\section*{Finite ramps in the hot-short or cool-long rule}

I want to regrow an amorphous layer in the upper tier of a stacked transistor while deactivating as little dopant as possible in the finished lower tier. The rule for choosing the anneal temperature assumes a rectangular temperature pulse. I drop that assumption, keep the others, and work out what the heating and cooling ramps cost.

\subsection*{Where the pulse shape enters}

I take both tiers to share one temperature $\theta(t)$ at each instant. The wanted process (w) and the unwanted one (u) have Arrhenius rates
\begin{equation}
r_i(\theta)=A_i\exp\left(-\frac{E_i}{k\theta}\right),\qquad i=w,u,
\end{equation}
with constant positive $A_i$ and $E_i$, where $k$ is Boltzmann's constant. The rate $r_w$ is the speed of the regrowth front divided by the thickness of the amorphous layer. Over the pulse the two processes accumulate
\begin{equation}
X=\int r_w\,dt,\qquad D=\int r_u\,dt .
\label{eq:doses}
\end{equation}
Regrowth is complete at $X=1$. I take deactivation to be irreversible and of first order, so the lost fraction is $1-e^{-D}$. This rises with $D$, so I rank anneals by $D$ and call it the damage.

For a rectangular pulse at temperature $T$, completion takes the time $t_0=1/r_w(T)$, and the damage is
\begin{equation}
D_0=r_u(T)\,t_0=\frac{A_u}{A_w}\exp\left(\frac{E_w-E_u}{kT}\right),\qquad
\frac{d\ln D_0}{dT}=-\frac{E_w-E_u}{kT^2}.
\label{eq:rule}
\end{equation}
This is the rule: hotter and shorter is better if and only if $E_w>E_u$.

The pulse shape entered at one step. I wrote both integrals in \eqref{eq:doses} as the peak rate times one and the same duration, which cancels in $D/X$. On a ramp the ratio $r_u/r_w$ changes with temperature, so each process needs an effective duration of its own.

\subsection*{Effective duration of the ramps}

I now heat from a base temperature $T_0$ at a constant rate $\beta_\uparrow$, hold at the peak $T$ for a time $t_h$, and cool to $T_0$ at a constant rate $\beta_\downarrow$, both rates counted positive. The two ramps cross the same temperatures, so they enter through the combination $1/\beta=1/\beta_\uparrow+1/\beta_\downarrow$:
\begin{equation}
\int r_i\,dt=r_i(T)\,t_h+\frac{1}{\beta}\int_{T_0}^{T}r_i(\theta)\,d\theta
=r_i(T)\,(t_h+\tau_i).
\label{eq:split}
\end{equation}
Here $\tau_i$ is the time at the peak that does as much as both ramps together:
\begin{equation}
\tau_i=\frac{1}{\beta}\int_{T_0}^{T}\exp\left[-\frac{E_i}{k}\left(\frac{1}{\theta}-\frac{1}{T}\right)\right]d\theta .
\label{eq:tau}
\end{equation}
I put $x_i=E_i/kT$ and substitute $\theta=T/(1+s/x_i)$, which turns the exponential into $e^{-s}$. With $s_i=x_i(T/T_0-1)$ as the upper limit,
\begin{equation}
\tau_i=\frac{kT^2}{\beta E_i}\,g_i,\qquad
g_i=\int_0^{s_i}\frac{e^{-s}\,ds}{(1+s/x_i)^2}.
\label{eq:g}
\end{equation}
Extending this integral to infinity adds less than $e^{-s_i}$. For $z>0$ the function $(1+z)^{-2}$ lies between $1-2z$ and $1-2z+3z^2$, and integrating these bounds term by term gives
\begin{equation}
1-\frac{2}{x_i}-e^{-s_i}<g_i<1-\frac{2}{x_i}+\frac{6}{x_i^2}.
\label{eq:gbounds}
\end{equation}
For $x_i\gg1$ and $s_i\gg1$, therefore, $\tau_i\simeq kT^2/(\beta E_i)$. This is the time the ramps spend within $kT^2/E_i$ of the peak. The process with the lower activation energy has the wider temperature window and so the longer effective duration.

\subsection*{The first correction}

Completion now requires $t_h+\tau_w=t_0$. I shorten the hold by $\tau_w$ to credit the regrowth done on the ramps, but the ramps add $\tau_u$ to the time for deactivation. Equation \eqref{eq:split} gives
\begin{equation}
D=D_0\,(1+\delta),\qquad
\delta=\frac{\tau_u-\tau_w}{t_0}=f\left(\frac{\tau_u}{\tau_w}-1\right),
\label{eq:delta}
\end{equation}
where $f=\tau_w/t_0$ is the share of the regrowth done on the ramps. The condition $t_h\ge0$ means $f\le1$. Setting $g_i=1$ yields the first correction,
\begin{equation}
\delta_1=\frac{kT^2}{\beta t_0}\left(\frac{1}{E_u}-\frac{1}{E_w}\right).
\label{eq:first}
\end{equation}
Keeping $g_i\simeq1-2/x_i$ and factoring the difference of squares that appears gives the next approximation,
\begin{equation}
\delta_2=\delta_1\left[1-2kT\left(\frac{1}{E_u}+\frac{1}{E_w}\right)\right].
\label{eq:second}
\end{equation}

I can also bound $\delta$ without expanding. Take $E_w>E_u$. The integrand of \eqref{eq:tau} falls with $E_i$, so $\tau_u>\tau_w$. Both the integrand and the upper limit in \eqref{eq:g} rise with $E_i$, so $g_u<g_w$ and $\tau_u/\tau_w<E_w/E_u$. Together,
\begin{equation}
0<\delta<f\left(\frac{E_w}{E_u}-1\right)\le\frac{E_w}{E_u}-1 .
\label{eq:bound}
\end{equation}
The last expression contains neither the ramp rates nor the prefactors.

\subsection*{Does the rule survive?}

The penalty $\delta$ could in principle outgrow the gain in $D_0$ as I raise $T$, so I need the slope of $D$ itself. I differentiate \eqref{eq:split} at fixed $\beta$ and $T_0$. For the wanted process, $dX/dT=0$ gives
\begin{equation}
\frac{dt_h}{dT}=-\frac{E_w}{kT^2}\,t_h-\frac{1}{\beta}.
\label{eq:hold}
\end{equation}
The hold thus shrinks at least as fast as $1/\beta$ and vanishes at a finite temperature $T_*$. There the pulse is a spike with $f=1$, and a higher peak would overshoot $X=1$. For the unwanted process,
\begin{equation}
\frac{dD}{dT}=r_u(T)\left(\frac{dt_h}{dT}+\frac{E_u}{kT^2}\,t_h+\frac{1}{\beta}\right).
\end{equation}
When I insert \eqref{eq:hold}, the terms in $1/\beta$ cancel. Dividing by $D=r_u(T)(t_h+\tau_u)$ leaves
\begin{equation}
\frac{d\ln D}{dT}=-\frac{t_h}{t_h+\tau_u}\,\frac{E_w-E_u}{kT^2}.
\label{eq:slope}
\end{equation}
This is the slope in \eqref{eq:rule} multiplied by the share of the damage done during the hold. The sign criterion survives for $t_h>0$. For $E_w>E_u$ the damage falls all the way to $T_*$ and arrives there with zero slope.

To lower the spike's damage $D_*$ I have to ramp faster. With $t_h=0$, completion reads $\int_{T_0}^{T_*}r_w\,d\theta=\beta$, so $dT_*/d\beta=1/r_w(T_*)=\tau_w$. Differentiating $D_*=\beta^{-1}\int_{T_0}^{T_*}r_u\,d\theta$ then gives
\begin{equation}
\frac{d\ln D_*}{d\ln\beta}=\frac{\tau_w}{\tau_u}-1 .
\label{eq:spike}
\end{equation}

\subsection*{Size for regrowth against deactivation}

I take the given energies, $E_w=$ 2.7 eV for solid-phase regrowth and $E_u=$ 2.0 eV for deactivation. By \eqref{eq:bound}, the ramps add less than 35\% to the damage at a given peak temperature.

For the rest I use a model stack with assumed parameters: a regrowth time $t_0=$ 10 s at 900 K, which fixes $A_w$, a base temperature of 300 K, heating at 200 K/s and cooling at 100 K/s. The numbers that follow belong to this model. The prefactor $A_u$ cancels from every ratio I quote. The ramps give $\beta=$ 66.7 K/s, and solving $\tau_w=t_0$ gives $T_*=$ 988.6 K.

In the table, $\delta$ comes from \eqref{eq:delta} with the integrals \eqref{eq:g} evaluated numerically. The last two columns are each normalised to their value at 850 K.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$T$ (K) & $t_0$ (s) & $t_h$ (s) & $f$ (\%) & $\delta_1$ (\%) & $\delta$ (\%) & $D_0$ (rel.) & $D$ (rel.)\\
\hline
850 & 77.5 & 77.2 & 0.424 & 0.156 & 0.139 & 1 & 1\\
900 & 10 & 9.63 & 3.67 & 1.36 & 1.20 & 0.588 & 0.594\\
950 & 1.60 & 1.19 & 25.5 & 9.45 & 8.29 & 0.366 & 0.395\\
975 & 0.687 & 0.258 & 62.5 & 23.2 & 20.3 & 0.294 & 0.353\\
988.6 & 0.441 & 0 & 100 & 37.1 & 32.4 & 0.262 & 0.346\\
\hline
\end{tabular}
\end{center}

Across the table $x_i$ is no smaller than about 23.5 and $s_i$ no smaller than about 50.1, so the conditions for the expansion are met. The first correction overestimates $\delta$ in every row. At 950 K it gives 9.45\% against 8.29\%, and \eqref{eq:second} removes most of the difference, giving 8.10\%.

Going from 850 K to the spike, the rectangular rule predicts a fall in damage by a factor of 3.82; with ramps the factor is 2.89. The shortfall builds up at the hot end, where the slope factor $t_h/(t_h+\tau_u)$ in \eqref{eq:slope} drops from 0.688 at 950 K to 0.312 at 975 K. For the last step, from 975 K to $T_*$, the rectangular rule promises 11\% less damage, and the ramped pulse delivers 1.9\%. At the spike the damage exceeds the rectangular value by 32.4\%, and by \eqref{eq:spike} each further 1\% increase in $\beta$ lowers it by about 0.24\%.

By \eqref{eq:slope}, the ramps multiply the logarithmic slope of the rectangular rule by the share of the damage done during the hold. The figure shows the effect by plotting $D_0$ and $D$ on a logarithmic scale against the peak temperature, each normalised to its value at 850 K, for the model stack with $\beta=$ 66.7 K/s. The curves nearly coincide while the hold does most of the regrowth; at the hot end $D_0$ keeps falling, whereas $D$ levels off and reaches $T_*=$ 988.6 K with zero slope.

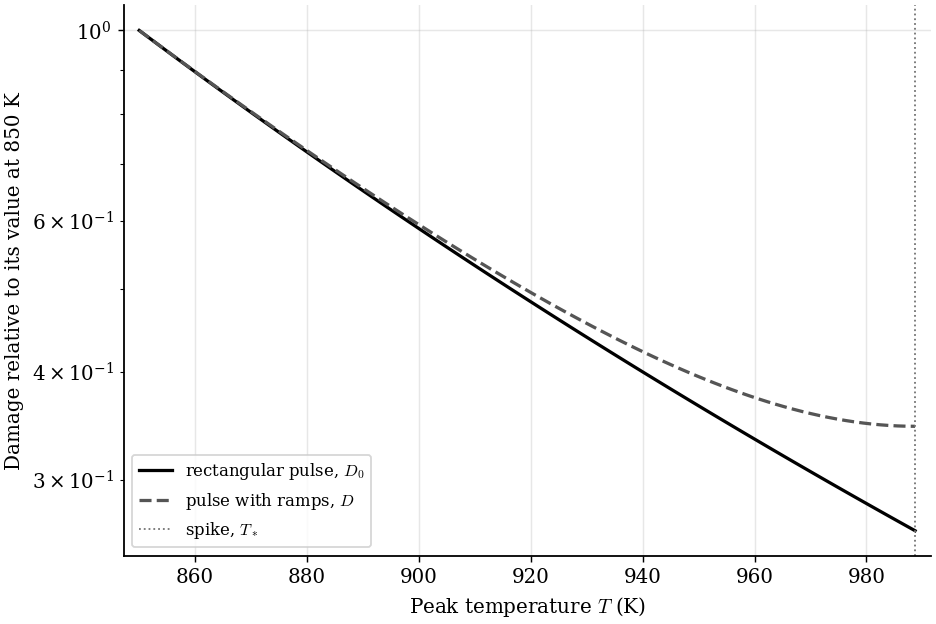

